# Free acidity of a metal sulfate–sulfuric acid bath

**Student:** A plating bath is made up with sulfuric acid at concentration $A$ and copper or cobalt sulfate at concentration $C$. The salt brings no protons. Why should it change $[\mathrm{H^+}]$ at all?

**Lecturer:** Because it brings sulfate, and sulfate binds protons. The claim to prove is

$$[\mathrm{H^+}]=A+x,\qquad x=\frac{-(A+C+K_2)+\sqrt{(A+C+K_2)^2-4(C-K_2)A}}{2},$$

where $K_2$ belongs to $\mathrm{HSO_4^-}\rightleftharpoons\mathrm{H^+}+\mathrm{SO_4^{2-}}$. Two consequences follow: at fixed $A$ and $K_2$, more metal sulfate means less free $\mathrm{H^+}$, and $[\mathrm{H^+}]<A$ exactly when $C>K_2$.

**Student:** Then fix the conventions first. I don't want a factor of two hiding in "acidity".

**Lecturer:** $A$ and $C$ are moles of $\mathrm{H_2SO_4}$ and of $\mathrm{MSO_4}$ made up per volume of finished bath, with M either Cu or Co, $A>0$ and $C\ge 0$. I write

$$h=[\mathrm{H^+}],\qquad b=[\mathrm{HSO_4^-}],\qquad s=[\mathrm{SO_4^{2-}}],\qquad K_2=\frac{hs}{b}.$$

The symbol $\mathrm{H^+}$ stands for the hydrated proton. "Free acidity" means $h$, not the total of transferable protons. $K_2$ is a quotient of concentrations, so it has the unit of a concentration.

The premises about composition are these. Every $\mathrm{H_2SO_4}$ has lost its first proton. The metal is present as free $\mathrm{M^{2+}}$, with no sulfate pairs and no hydrolysis. Protons and hydroxide from water are left out of the balances.

**Student:** So copper and cobalt get the same formula?

**Lecturer:** Under those premises, yes. The metal ion takes part in no reaction and enters through its charge $2+$ and its concentration $C$. A bath with another divalent metal has the same algebra, with the value of $K_2$ that holds in that bath.

## Route 1: balances and chemical potentials

**Lecturer:** The first route looks at the bath at rest. Count sulfur, then charge:

$$b+s=A+C,\qquad h+2\cdot C=b+2\cdot s.$$

**Student:** That is two equations for three unknowns.

**Lecturer:** So two of them can be written through $h$. Insert $s=A+C-b$ into the charge balance:

$$h+2\cdot C=2(A+C)-b\quad\Longrightarrow\quad b=2\cdot A-h,$$

and then

$$s=A+C-(2\cdot A-h)=C-A+h.$$

The first result says $h+b=2\cdot A$. That is the proton count: two per sulfuric acid, either free or on bisulfate.

**Student:** And the third equation is just "the law of mass action"?

**Lecturer:** Let us get it from thermodynamics. At constant temperature and pressure, equilibrium of the second dissociation requires

$$\mu_{\mathrm{HSO_4^-}}=\mu_{\mathrm{H^+}}+\mu_{\mathrm{SO_4^{2-}}}.$$

Write $\mu_i=\mu_i^\circ+RT\ln(\gamma_i c_i/c^\circ)$, with $c^\circ$ the standard concentration and $\gamma_i$ the activity coefficient. With $\Delta G^\circ=\mu^\circ_{\mathrm{H^+}}+\mu^\circ_{\mathrm{SO_4^{2-}}}-\mu^\circ_{\mathrm{HSO_4^-}}$, the condition becomes

$$\frac{hs}{b}=c^\circ e^{-\Delta G^\circ/RT}\,\frac{\gamma_{\mathrm{HSO_4^-}}}{\gamma_{\mathrm{H^+}}\gamma_{\mathrm{SO_4^{2-}}}}=K_2 .$$

Now put in the two balances:

$$h(C-A+h)=K_2(2\cdot A-h).$$

Collected on one side, this is

$$f(h)=h^2+(C-A+K_2)h-2AK_2=0 .$$

**Student:** A quadratic has two roots. Are you going to pick the one you like?

**Lecturer:** The signs pick it. The product of the roots is $-2AK_2<0$, so one root is negative and one positive. A concentration cannot be negative, hence

$$h=\frac{A-C-K_2+\sqrt{D}}{2},\qquad D=(C-A+K_2)^2+8AK_2 .$$

**Student:** Positive $h$ isn't enough. What if it makes $b$ or $s$ negative?

**Lecturer:** Evaluate $f$ at the upper end of the proton count:

$$f(2\cdot A)=(2\cdot A)^2+2(C-A+K_2)A-2AK_2=2(A+C)A>0 .$$

Since $f(0)<0$, the positive root lies between $0$ and $2\cdot A$. Therefore $b=2\cdot A-h>0$, and $s=K_2b/h>0$ follows from the equilibrium condition. All three concentrations are positive.

**Student:** Your square root doesn't look like the one in the claim.

**Lecturer:** Expand both:

$$(C-A+K_2)^2+8AK_2=A^2+C^2+K_2^2-2AC+6AK_2+2CK_2,$$

$$(A+C+K_2)^2-4(C-K_2)A=A^2+C^2+K_2^2-2AC+6AK_2+2CK_2 .$$

They are equal. Subtracting $A$ from $h$ gives

$$x=h-A=\frac{-(A+C+K_2)+\sqrt{D}}{2},$$

which is the claimed formula.

**Student:** Now the two consequences. I can see $-C$ in front, but $C$ is under the root as well.

**Lecturer:** Differentiate $f(h)=0$ at fixed $A$ and $K_2$:

$$(2\cdot h+C-A+K_2)\frac{\partial h}{\partial C}+h=0 .$$

The solution for $h$ shows that the bracket equals $\sqrt D$. So

$$\frac{\partial h}{\partial C}=-\frac{h}{\sqrt D}<0 .$$

The term under the root does not undo the fall. For the comparison with $A$, evaluate $f$ there:

$$f(A)=A^2+A(C-A+K_2)-2AK_2=A(C-K_2).$$

For positive arguments, $f$ is negative below its positive root and positive above it. Thus $A$ lies above $h$ exactly when $C>K_2$, coincides with it when $C=K_2$, and lies below it when $C<K_2$.

## Route 2: let the bath react

**Student:** Could you convince me without setting anything to equilibrium at the start?

**Lecturer:** Yes. The second route follows the reaction in time and lets it settle. Suppose dissociation has the rate $k_d b$ and recombination the rate $k_a hs$, with constant $k_d$ and $k_a$. Take as reference a bath in which each sulfuric acid has given up exactly one proton. Let $x$ be the amount of bisulfate per volume that has dissociated since then. Stoichiometry gives

$$h=A+x,\qquad b=A-x,\qquad s=C+x .$$

**Student:** Can $x$ be negative? An extent of dissociation below zero sounds wrong.

**Lecturer:** It means that protons have gone back onto sulfate. The metal salt supplies the sulfate for this. The rate equation covers both directions:

$$\frac{dx}{dt}=k_d(A-x)-k_a(A+x)(C+x).$$

Let $K_2=k_d/k_a$ and use the scaled time $\tau=k_a t$. Then

$$\frac{dx}{d\tau}=-p(x),\qquad p(x)=x^2+(A+C+K_2)x+A(C-K_2).$$

**Student:** Why may you call that ratio $K_2$? You have just brought equilibrium in through the back door.

**Lecturer:** The ratio is a name during the calculation. Its identification with the equilibrium quotient is a premise about the rate constants: when the two rates balance, $k_d b=k_a hs$, so $hs/b=k_d/k_a$. What I do not assume is that the bath reaches such a state, or which root it would choose. The solution has to show both.

**Student:** The equation is nonlinear. How do you solve it?

**Lecturer:** It is a Riccati equation, and a substitution makes it linear. Put $x=u'/u$, where the prime means $d/d\tau$. Then

$$x'=\frac{u''}{u}-x^2 .$$

The two $x^2$ terms cancel, and what remains is

$$u''+(A+C+K_2)u'+A(C-K_2)u=0 .$$

Exponentials $e^{r\tau}$ solve it if $p(r)=0$, so

$$r_\pm=\frac{-(A+C+K_2)\pm\sqrt{(A+C+K_2)^2-4(C-K_2)A}}{2}.$$

**Student:** What if the root is imaginary and the acidity oscillates?

**Lecturer:** Test $p$ at $x=-A$, where no free proton is left:

$$p(-A)=(A-A)(C-A)-K_2(A+A)=-2AK_2<0 .$$

Here I used the factored form $p(x)=(A+x)(C+x)-K_2(A-x)$. An upward parabola that is negative somewhere has two distinct real roots, with that point between them:

$$r_-<-A<r_+ .$$

There is no oscillation. Write $w=r_+-r_->0$.

**Student:** And the initial condition?

**Lecturer:** Let the bath start at any $x_0\ge -A$ that leaves no concentration negative. Choose $u(0)=1$, so that $u'(0)=x_0$. The solution is

$$u=\alpha e^{r_+\tau}+\beta e^{r_-\tau},\qquad \alpha=\frac{x_0-r_-}{w},\qquad \beta=\frac{r_+-x_0}{w}.$$

Indeed $\alpha+\beta=1$ and $\alpha r_++\beta r_-=x_0$. Dividing $u'$ by $u$ gives

$$x(\tau)=r_+-\frac{(r_+-x_0)\,e^{-w\tau}}{\alpha+\beta e^{-w\tau}} .$$

**Student:** That breaks down if the denominator passes through zero.

**Lecturer:** It cannot. As $e^{-w\tau}$ runs from $1$ towards $0$, the denominator runs linearly in it from $\alpha+\beta=1$ towards $\alpha$. Since $x_0\ge-A>r_-$, $\alpha$ is positive. Both ends are positive, so everything between them is too.

Now let time run. The exponential vanishes, and

$$x(\tau)\to r_+ .$$

This is the claimed $x$. The positive sign before the square root has been chosen by the motion, for every allowed starting composition.

**Student:** Can this picture also show the two consequences, without borrowing $f$?

**Lecturer:** For the threshold, multiply the roots: $r_+r_-=A(C-K_2)$. Since $r_-$ is negative, $r_+$ has the sign of $K_2-C$. So $[\mathrm{H^+}]=A+r_+$ is below $A$ exactly when $C>K_2$.

For the effect of salt, take a bath that has settled at $x_0=r_+$. Add metal sulfate at constant volume, so that $C$ jumps by $\delta C>0$. Dissociation and recombination were balanced before the jump, and the recombination term has grown. Immediately afterwards

$$\frac{dx}{d\tau}=-(A+x_0)\,\delta C<0 .$$

**Student:** It starts downwards. Could it turn round later?

**Lecturer:** Let $p_{\rm new}$ be the parabola after the addition. The last equation says $p_{\rm new}(x_0)>0$, so $x_0$ lies outside the interval between the new roots. The new lower root is below $-A$, while $x_0$ is above $-A$. Hence $x_0$ lies above the new upper root. In the explicit solution, the deviation from that root keeps its sign, because numerator and denominator keep theirs. So $x$ stays above the new root, where $p_{\rm new}>0$, and falls all the way to it.

## A cobalt sulfate bath

**Student:** Put in numbers. Take 10 mol/m³ sulfuric acid and 100 mol/m³ cobalt sulfate.

**Lecturer:** One mol/m³ is one mmol/L. For this model bath I take an assumed constant $K_2$ of 20 mol/m³. The results below belong to that model. The first row has no cobalt sulfate, the second has $C=K_2$, and the third is your bath. All entries are in mol/m³.

| $C$ | $h$ | $b$ | $s$ |
|---:|---:|---:|---:|
| 0 | 15.6 | 4.38 | 5.62 |
| 20 | 10 | 10 | 20 |
| 100 | 3.52 | 16.5 | 93.5 |

In your bath $x$ is −6.48 mol/m³. The cobalt sulfate divides the free proton concentration by 4.43, so $-\log_{10}([\mathrm{H^+}]/c^\circ)$ rises by 0.647.

**Student:** Has the salt neutralised the acid, then?

**Lecturer:** No. In each row the second and third columns add up to twice $A$. In the last row, 82.4 percent of these protons sit on bisulfate. The salt has moved protons from the free to the bound form and removed none.

The plot below shows $h$ and $b$ against $C$, with $A$ fixed at 10 mol/m³ and $K_2$ at 20 mol/m³. As $C$ grows, bisulfate gains exactly what the free protons lose. The curves cross at $C=K_2$, where both concentrations equal $A$, and beyond that point the free acidity stays below $A$.

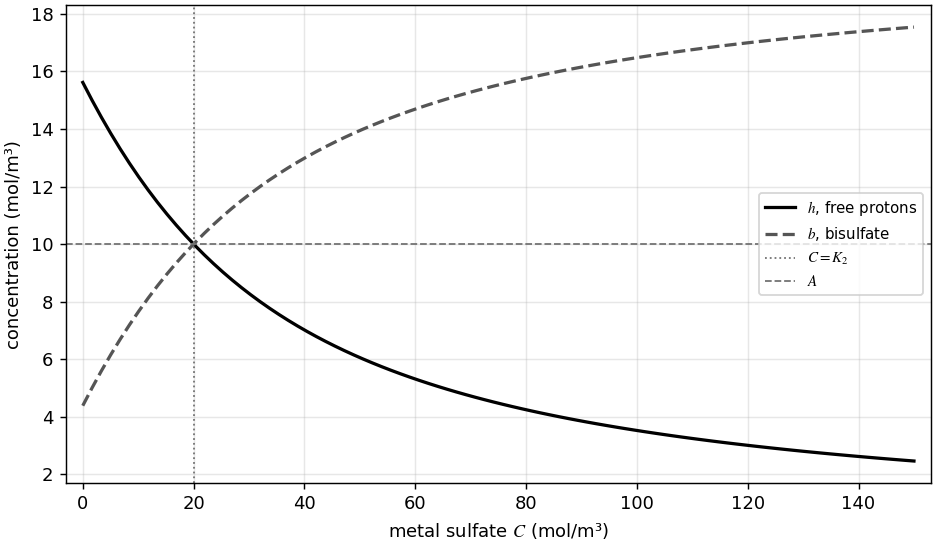

**Student:** Why is the threshold $C=K_2$, with no $A$ in it? More acid should need more sulfate.

**Lecturer:** Look at the reference state $x=0$. There $h=b=A$ and $s=C$, so the reaction quotient is

$$\frac{hs}{b}=\frac{A\,C}{A}=C .$$

The acid concentration cancels. If this quotient exceeds $K_2$, protons bind; if it is below $K_2$, bisulfate dissociates. The amount of acid affects how far the reaction goes, not its direction from this state.

**Student:** And if I keep adding salt, does $[\mathrm{H^+}]$ reach zero?

**Lecturer:** Not at finite $C$, since $h$ is the positive root. Multiply numerator and denominator of the formula for $h$ by $\sqrt D+(C-A+K_2)$:

$$h=\frac{4AK_2}{C-A+K_2+\sqrt D}.$$

For $C\to\infty$ at fixed $A$ and $K_2$, the denominator approaches twice $C$ in ratio. Thus $hC\to2AK_2$: within the model, the free acidity tends to zero as $1/C$.

## What each route assumes

**Student:** One objection remains. More salt means more ions. Who says that $K_2$ stays constant?

**Lecturer:** The premise says so, and we can find out which conclusion needs it. Let both $C$ and $K_2$ change at fixed $A$. The differential of $f(h)=0$ gives

$$dh=\frac{-h\,dC+(2\cdot A-h)\,dK_2}{\sqrt D}.$$

A growing $K_2$ works against the added sulfate. The free acidity still falls as long as

$$\frac{dK_2}{dC}<\frac{h}{2\cdot A-h}=\frac{h}{b}.$$

In the model bath this bound is 0.214. So "adding salt lowers $[\mathrm{H^+}]$" holds for constant $K_2$, and also for a $K_2$ that varies within this bound all along the addition. The comparison "$[\mathrm{H^+}]<A$ exactly when $C>K_2$" concerns a single composition. It needs the value of $K_2$ at that composition and no constancy.

**Student:** Then list the premises, separated by route.

**Lecturer:** Both routes share these:

- The first dissociation of sulfuric acid is complete.
- The metal ion neither pairs with sulfate nor hydrolyses.
- Water contributes no term to the balances.
- $A$ and $C$ refer to the finished volume, and $K_2$ is constant when $C$ is varied.

Route 1 adds:

- The bath is electrically neutral and at equilibrium, at constant temperature and pressure.
- The chemical potentials have the stated form, with the activity coefficients collected in $K_2$.
- Concentrations are positive, which selects the root.

It needs no mechanism and no rate constant.

Route 2 adds:

- The bath is well mixed and its volume is constant while it reacts.
- Dissociation is first order in bisulfate; recombination is first order in each of $\mathrm{H^+}$ and $\mathrm{SO_4^{2-}}$.
- The rate constants stay fixed during the relaxation, and their ratio $k_d/k_a$ is $K_2$.

It does not presuppose that the bath is at equilibrium. The approach to equilibrium and the choice of root come out of the solution.

**Student:** But both end in a quadratic. Are they really independent?

**Lecturer:** They must share the final number, and the same stoichiometry underlies both. The arguments differ: Route 1 equates chemical potentials and selects a root by positivity, while Route 2 integrates a rate law and obtains the root as a limit in time. If the rate law were different but the equilibrium condition the same, Route 1 would still stand and Route 2 would have to be redone.